BETHE–BORN ASYMPTOTE OF THE IONISATION CROSS SECTION

Conventions. SI units. m and e are the electron mass and elementary charge, a₀ the Bohr radius, R = ħ²/(2ma₀²) the Rydberg energy. A nonrelativistic electron of energy E and wave vector k hits a target in its ground state |0⟩. It leaves with wave vector k′ after the energy transfer W. Momentum transfer: ħq = ħ(k − k′), Q = (qa₀)². Energy conservation gives (ka₀)² = E/R and (k′a₀)² = (E − W)/R.

Premises throughout: first Born approximation, no exchange between projectile and target electrons, fixed nuclei, randomly oriented targets.

PROBLEM 1. From the Born amplitude to an integral over Q

Find the cross section for the transition 0 → n in terms of ε_n(q) = ⟨n|Σ_j exp(iq·r_j)|0⟩, where j runs over the target electrons.

Solution. The projectile–nucleus term drops out because ⟨n|0⟩ = 0. For the electron terms, screen the Coulomb potential and then remove the screening:

∫ exp(iq·r) exp(−μr)/r d³r = 4π/(q² + μ²) → 4π/q² for μ → 0.

The amplitude has the modulus

(m/2πħ²) · (e²/4πε₀) · (4π/q²) · |ε_n| = 2|ε_n|/(a₀q²),

since me²/(4πε₀ħ²) = 1/a₀. Hence

dσ_n/dΩ = (k′/k) · 4|ε_n|²/(a₀²q⁴).

From q² = k² + k′² − 2kk′cosθ follows d(q²) = 2kk′ sinθ dθ. After the orientation average the integrand depends on q alone, so dΩ = π d(q²)/(kk′). With k²a₀² = E/R:

σ_n = 4πa₀² (R/E) ∫ |ε_n|² dQ/Q²,  (1)

where |ε_n|² now denotes the average over orientations. The limits are

√Q_min = (k − k′)a₀, √Q_max = (k + k′)a₀.

PROBLEM 2. The optical limit

Define the generalised oscillator strength f_n(Q) = (W/R)|ε_n|²/Q. Find f_n(0) and rewrite (1).

Solution. Expand the exponential for small q. The zeroth order vanishes by orthogonality. The first order is iq·D with D = ⟨n|Σ_j r_j|0⟩. The orientation average of |q·D|² is q²|D|²/3, so

f_n(0) = (W/R)|D|²/(3a₀²) = 2mW|D|²/(3ħ²).

This is the optical oscillator strength. Equation (1) becomes

σ_n = 4πa₀² (R/E)(R/W) ∫ f_n(Q) dQ/Q.  (2)

For f_n(0) > 0 the integrand behaves as 1/Q near Q = 0, so the lower limit produces a logarithm.

PROBLEM 3. The logarithm

Evaluate (2) for E → ∞ at fixed W. Premises: f_n is smooth at Q = 0, f_n(0) > 0, and f_n falls at large Q fast enough for the integrals below to converge and for f_n ln Q to vanish.

Solution. Lower limit:

√Q_min = √(E/R) − √((E − W)/R) → W/(2√(ER)),

so Q_min → W²/(4ER). The upper limit Q_max → 4E/R goes to infinity. Integrate by parts:

∫ f_n dQ/Q = −f_n(Q_min) ln Q_min − ∫ f_n′(Q) ln Q dQ.

Define a mean cutoff Q̄ by

f_n(0) ln Q̄ = −∫₀^∞ f_n′(Q) ln Q dQ.

Up to terms that vanish for E → ∞, the integral is f_n(0) ln(Q̄/Q_min). Therefore

σ_n → 4πa₀² (R/E)(R/W) f_n(0) ln(4ERQ̄/W²).  (3)

The factor 4 comes from Q_min. Everything else about the shape of f_n(Q) sits in Q̄.

PROBLEM 4. A test on atomic hydrogen

Apply (3) to the transition 1s → 2p and compare it with direct integration over the scattering angle.

Solution. Here W = 3R/4. Put the z axis along q. Only the 2p state with m_l = 0 then contributes. With r in units of a₀ and κ = qa₀,

|ε| = (1/√2) ∫₀^∞ r³ exp(−3r/2) j₁(κr) dr = (12κ/√2)/(9/4 + κ²)³.

Thus

f(Q) = f(0)(1 + 4Q/9)⁻⁶, f(0) = 2¹³/3⁹ = 0.4162.

For Q̄, set x = 4Q/9 and use the beta integral

∫₀^∞ xˢ(1 + x)⁻⁷ dx = Γ(1 + s)Γ(6 − s)/Γ(7).

Its derivative at s = 0 is [ψ(1) − ψ(6)]/6, where ψ is the digamma function. Hence

ln Q̄ = ln(9/4) − (1 + 1/2 + 1/3 + 1/4 + 1/5), Q̄ = 0.2294.

At E/R = 10000, direct angular integration of the Born expression gives σ = 0.0067640 a₀². Equation (3) gives 0.0067640 a₀². The two agree to within one part in a thousand.

Direct integration of the Born expression is compared with the asymptote (3) for 1s → 2p, with W = 3R/4 fixed, by plotting σE/(Ra₀²) against E/R on a logarithmic axis. The asymptote is a straight line in this plot. The direct result lies below it close to the threshold E = W and merges with it within a few R.

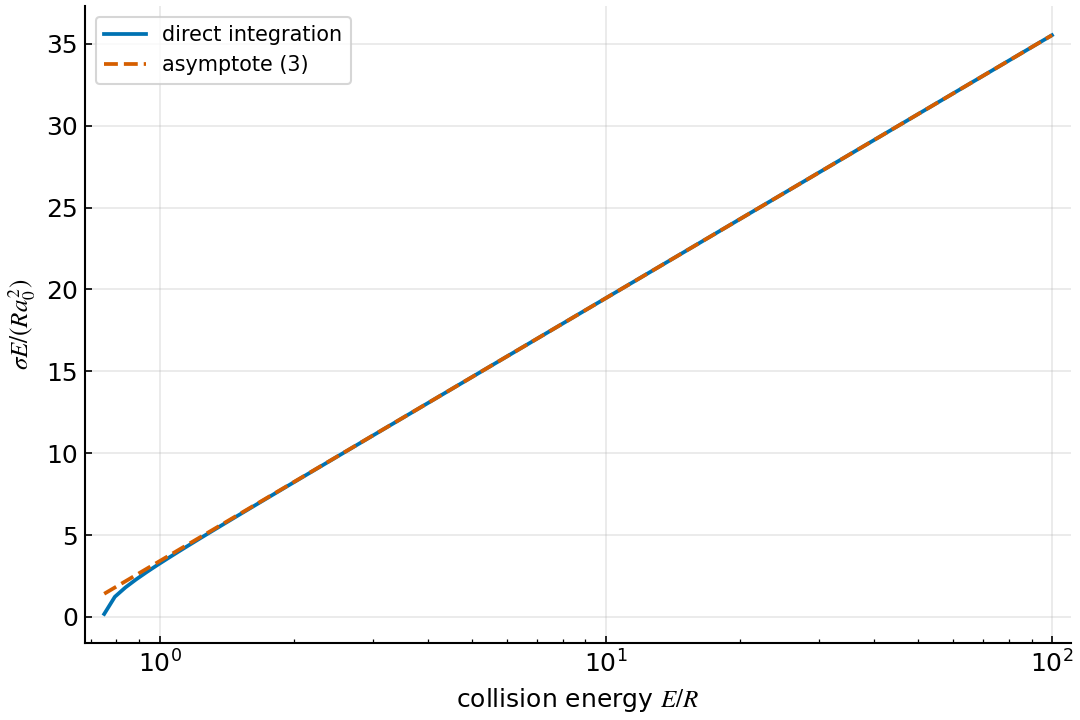

PROBLEM 5. Sum over the ionisation continuum

Obtain the total cross section for ionising collisions.

Solution. Replace f_n(0) by (df/dW)dW, the optical strength that leads to ionisation with transfers between W and W + dW. Each ionising collision counts once, whatever the charge of its products. Let Q̄(W) be the mean cutoff at transfer W. Premises: the two integrals below converge, and the remainders dropped in Problem 3 still vanish after integration over W, including the region where W is comparable with E.

Split the logarithm in (3):

ln(4ERQ̄/W²) = ln(E/R) + ln(4R²Q̄/W²).

Define, with both integrals over the ionisation continuum,

M² = ∫ (R/W)(df/dW) dW,
M² ln c = ∫ (R/W)(df/dW) ln(4R²Q̄/W²) dW.

Then

σ = 4πa₀² (R/E) M² ln(cE/R).  (4)

This is the Bethe–Born asymptote. M² depends on the optical spectrum alone. The constant c also contains the momentum-transfer dependence through Q̄. Multiplying (4) by E shows that σE is linear in ln E, with slope 4πa₀²RM².

PROBLEM 6. A model spectrum for SF₆

Find M² and c for a model of SF₆ with an assumed threshold W_i = 16 eV, an assumed ionising strength S = 40, the assumed spectrum df/dW = SW_i/W² for W ≥ W_i, and the assumed cutoff Q̄ = W/R.

Solution. The spectrum integrates to S. The molecule has 16 + 6·9 = 70 electrons. By the Thomas–Reiche–Kuhn sum rule this is the total strength from the ground state, and S lies below it. The cutoff equals the Q of a free electron that starts at rest and takes up the energy W, because ħ²q²/(2m) = W.

First integral:

M² = SRW_i ∫ dW/W³ = SR/(2W_i) = 17.0, with W from W_i to ∞.

In the second integral 4R²Q̄/W² = 4R/W. The normalised weight is 2W_i²/W³, and under it the mean of ln(W/W_i) is 1/2. Hence

ln c = ln(4R/W_i) − 1/2, c = (4R/W_i) exp(−1/2) = 2.06.

These values belong to the model; they are not measured constants of SF₆.

PROBLEM 7. Electron-beam ionisation of SF₆

A beam of energy E = 2.0 keV and current i = 1.0 mA crosses L = 10 cm of SF₆ at p = 0.10 Pa and T = 300 K. With the model of Problem 6, find σ, the mean number of ionising collisions per beam electron, and their total rate. Treat the gas as ideal, the path as straight and the beam energy as constant. Count collisions of beam electrons, not those of the electrons they release.

Solution. First check the premises. The beam speed is 0.088 of the speed of light, below one tenth. Transfers above E/10 carry the fraction

∫_{E/10}^∞ (2W_i²/W³) dW = (10W_i/E)² = 0.0064

of M², less than one hundredth. The weight in M² therefore lies mainly at W well below E.

Insert the model constants in (4):

E/R = 147
ln(cE/R) = 5.71
σ = 4πa₀² (R/E) M² ln(cE/R) = 2.33 × 10⁻²⁰ m².

The gas density is N = p/(k_BT) = 2.41 × 10¹⁹ m⁻³. Per beam electron the mean number of ionising collisions is

NσL = 0.0562.

The beam delivers i/e electrons per second, so the rate of ionising collisions is

(i/e)NσL = 3.51 × 10¹⁴ s⁻¹.

Effect of doubling the beam energy: from (4),

σ(2E)/σ(E) = (1/2)[1 + ln 2/ln(cE/R)] = 0.561.

The prefactor R/E halves the cross section, and the logarithm restores part of the loss. At fixed current, density and path length, the ionisation rate changes by the same ratio.